\section*{Effective permittivity of a dielectric stack: comments in the margin}

\paragraph{The block.} A rectangular block has width $s$ along $x$, length $L$ along $y$ and height $T$ along $z$. It is filled by flat layers $i=1,\dots,n$, numbered upward, with thickness $t_i>0$ and relative permittivity $k_i>0$, so that $T=\sum_i t_i$. The layers are linear, isotropic and free of charge, and their interfaces carry no free charge. Two opposite faces are electrodes with voltage $V>0$ between them. No electric flux crosses the other four faces, which excludes fringing fields. The effective permittivity $k_{\mathrm{eff}}$ is that of a homogeneous filling which gives the same capacitance between the same electrodes.

\subsection*{Comment 1, on ``the vertical field is uniform''}

\textbf{Problem 1.} The electrodes are the bottom and top faces, with the bottom one positive. Decide which field is uniform, and find $k_{\mathrm{eff}}$.

\textbf{Solution.} A potential that depends on $z$ alone sends no flux through the side faces. Inside a layer, Gauss's law gives $dD/dz=0$ for the vertical displacement $D$. At an interface without free charge, $D$ is continuous. Hence $D$ has one value in the whole block, while the electric field changes from layer to layer:
\begin{equation}
E_i=\frac{D}{\varepsilon_0 k_i}.
\label{eq:Ei}
\end{equation}
A uniform electric field $V/T$ would instead require the free charge density $\varepsilon_0(k_{i+1}-k_i)V/T$ at the interface between layers $i$ and $i+1$. The premises exclude this charge wherever $k_{i+1}\neq k_i$.

The voltage is the sum of the drops,
\begin{equation}
V=\sum_i E_i t_i=\frac{D}{\varepsilon_0}\sum_i\frac{t_i}{k_i}.
\label{eq:V}
\end{equation}
The bottom electrode has area $sL$ and charge $Q=DsL$, so
\begin{equation}
C_{\perp}=\frac{Q}{V}=\frac{\varepsilon_0 sL}{\sum_i t_i/k_i}.
\label{eq:Cser}
\end{equation}
A homogeneous filling has the capacitance $\varepsilon_0 k_{\mathrm{eff}}sL/T$. Equating the two gives the series value
\begin{equation}
k_{\perp}=\frac{T}{\sum_i t_i/k_i}.
\label{eq:kser}
\end{equation}
Each cap or etch stop adds one term to the sum. The order of the layers drops out, so two layers of equal permittivity count as one layer of their joint thickness.

\subsection*{Comment 2, on ``the lateral field is uniform''}

\textbf{Problem 2.} The electrodes are now the side faces $x=0$, at potential $V$, and $x=s$, at potential zero. Both span the full height $T$. Show that the electric field is uniform although the permittivity is not, and find $k_{\mathrm{eff}}$.

\textbf{Solution.} Try the potential
\begin{equation}
\phi(x)=V\left(1-\frac{x}{s}\right).
\label{eq:phi}
\end{equation}
It takes the required values on the electrodes and obeys Laplace's equation in each layer. It is continuous across each interface. Its field has no vertical component, so the normal displacement is zero on both sides of each interface and on the top and bottom faces. All conditions are met. With positive $k_i$, fixed electrode potentials and zero flux through the remaining faces, the uniqueness theorem of electrostatics makes \eqref{eq:phi} the solution.

The field is $V/s$ in every layer, and the displacement in layer $i$ is $\varepsilon_0k_iV/s$. The positive electrode therefore carries
\begin{equation}
Q=L\sum_i \varepsilon_0 k_i\frac{V}{s}\,t_i,
\qquad
C_{\parallel}=\frac{\varepsilon_0L}{s}\sum_i k_it_i .
\label{eq:Cpar}
\end{equation}
A homogeneous filling has the capacitance $\varepsilon_0k_{\mathrm{eff}}TL/s$, which gives the parallel value
\begin{equation}
k_{\parallel}=\frac{1}{T}\sum_i k_it_i .
\label{eq:kpar}
\end{equation}

\subsection*{Comment 3, on ``the average permittivity''}

\textbf{Problem 3.} Show that \eqref{eq:kser} and \eqref{eq:kpar} follow from one definition, with $\langle\cdot\rangle$ denoting the average over the height and $D$, $E$ the components along the applied field:
\begin{equation}
k_{\mathrm{eff}}=\frac{\langle D\rangle}{\varepsilon_0\langle E\rangle}.
\label{eq:avg}
\end{equation}

\textbf{Solution.} Between the bottom and top faces, $\langle D\rangle=D$ and $\langle E\rangle=V/T$. Inserting \eqref{eq:V} gives $k_{\perp}$. Between the side faces, $\langle E\rangle=V/s$ and $\langle D\rangle=\varepsilon_0(V/s)\sum_i k_it_i/T$, which gives $k_{\parallel}$. In the first case $1/k_i$ is averaged, because $D$ is common to the layers. In the second case $k_i$ is averaged, because $E$ is common.

\subsection*{Comment 4, on ``never smaller''}

\textbf{Problem 4.} Prove $k_{\parallel}\ge k_{\perp}$ and find when equality holds.

\textbf{Solution.} With the thickness fractions $f_i=t_i/T$, whose sum is 1, the ratio is a double sum:
\begin{equation}
\frac{k_{\parallel}}{k_{\perp}}=\sum_{i}\sum_{j} f_if_j\frac{k_i}{k_j}.
\end{equation}
The terms with $i=j$ give $f_i^2$. For each pair $i<j$, the two mixed terms combine through
\begin{equation}
\frac{k_i}{k_j}+\frac{k_j}{k_i}=2+\frac{(k_i-k_j)^2}{k_ik_j}.
\end{equation}
The squares $f_i^2$ and the products $2f_if_j$ add up to $(\sum_i f_i)^2=1$. Therefore
\begin{equation}
\frac{k_{\parallel}}{k_{\perp}}=1+\sum_{i<j}f_if_j\frac{(k_i-k_j)^2}{k_ik_j}.
\label{eq:ratio}
\end{equation}
No term of the sum is negative. Since all $f_i$ are positive, the sum vanishes if and only if all $k_i$ are equal.

\subsection*{Comment 5, on ``the cap raises the capacitance''}

\textbf{Problem 5.} A film ($t_1,k_1$) receives a cap ($t_2,k_2$) with $k_2>k_1$. The electrodes are moved or extended so that they again bound the full height $T=t_1+t_2$. Compare the change of $k_{\mathrm{eff}}$ with the change of the capacitance.

\textbf{Solution.} Subtracting $k_1$ from \eqref{eq:kser} and \eqref{eq:kpar} gives
\begin{equation}
k_{\perp}-k_1=\frac{k_1t_2(k_2-k_1)}{k_2t_1+k_1t_2},
\qquad
k_{\parallel}-k_1=\frac{t_2(k_2-k_1)}{t_1+t_2}.
\label{eq:excess}
\end{equation}
Both are positive, so the effective permittivity rises in both directions. The capacitances, by \eqref{eq:Cser} and \eqref{eq:Cpar}, change by the factors
\begin{equation}
\frac{C_{\perp}}{C_{\perp,0}}=\frac{1}{1+k_1t_2/(k_2t_1)},
\qquad
\frac{C_{\parallel}}{C_{\parallel,0}}=1+\frac{k_2t_2}{k_1t_1},
\label{eq:Cratio}
\end{equation}
where the index 0 marks the film without cap. The vertical capacitance falls although $k_{\perp}$ rises, because the electrodes have moved apart. The lateral capacitance rises, because the electrodes have gained height as well as permittivity.

The ratio of the two excesses in \eqref{eq:excess} is
\begin{equation}
\frac{k_{\parallel}-k_1}{k_{\perp}-k_1}=\frac{t_2}{T}+\frac{t_1}{T}\,\frac{k_2}{k_1},
\label{eq:slope}
\end{equation}
which tends to $k_2/k_1$ for $t_2\to0$. For $k_2\to\infty$ at fixed thicknesses, $k_{\perp}$ tends to the finite value $k_1T/t_1$, since the cap then takes no voltage, while $k_{\parallel}$ grows without bound.

\subsection*{Comment 6, on ``a thin cap on a thick film''}

\textbf{Problem 6.} A model stack represents a SiCOH film of 100 nm under a SiCN cap of 10 nm. The relative permittivities are assumed to be 2.7 for the film and 5 for the cap. Find both effective permittivities and the changes of capacitance caused by the cap.

\textbf{Solution.} The total thickness is $T=110$ nm. Equations \eqref{eq:kser} and \eqref{eq:kpar} give
\begin{equation}
k_{\perp}=\frac{t_1+t_2}{t_1/k_1+t_2/k_2}=2.818,
\qquad
k_{\parallel}=\frac{k_1t_1+k_2t_2}{t_1+t_2}=2.909.
\end{equation}
The cap fills 9.09\,\% of the height. Between the bottom and top faces it takes the share
\begin{equation}
\frac{t_2/k_2}{t_1/k_1+t_2/k_2}=5.12\,\%
\end{equation}
of the voltage. Between the side faces it takes the share
\begin{equation}
\frac{k_2t_2}{k_1t_1+k_2t_2}=15.6\,\%
\end{equation}
of the electrode charge. The voltage share is smaller than the height share, and the charge share is larger.

Relative to the bare film, $k_{\perp}$ is higher by 4.36\,\% and $k_{\parallel}$ by 7.74\,\%. By \eqref{eq:Cratio}, the vertical capacitance falls by 5.12\,\%, and the lateral capacitance rises by 18.5\,\%. The ratio of the two permittivities is
\begin{equation}
\frac{k_{\parallel}}{k_{\perp}}=1+\frac{t_1t_2}{T^2}\,\frac{(k_1-k_2)^2}{k_1k_2}=1.032,
\end{equation}
in agreement with \eqref{eq:ratio}. These values belong to the model with its assumed permittivities and to the two field directions defined by the block.

The cap permittivity $k_2$ is varied in the plot of both effective permittivities, with $t_1=100$ nm, $t_2=10$ nm and $k_1=2.7$ held fixed. The curves touch at $k_2=k_1$, and on either side of this point $k_{\parallel}$ lies above $k_{\perp}$. With increasing $k_2$, $k_{\parallel}$ rises along a straight line, while $k_{\perp}$ levels off towards $k_1T/t_1=2.97$.

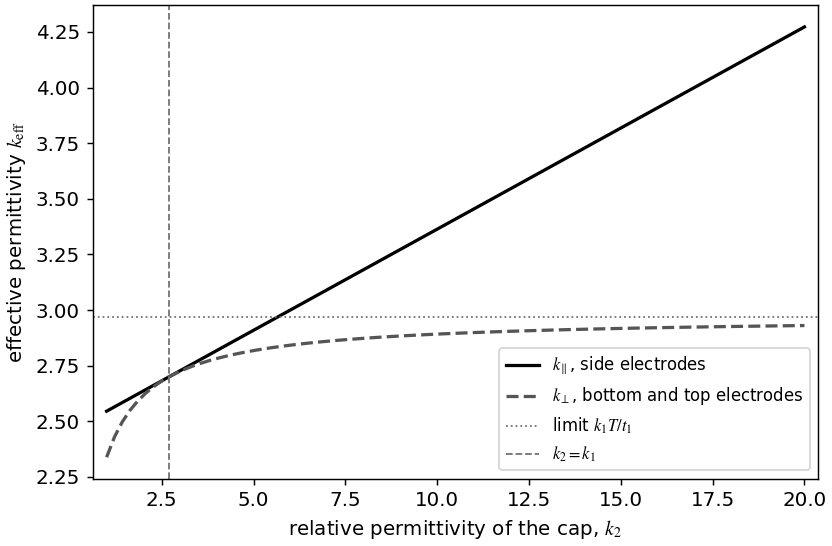

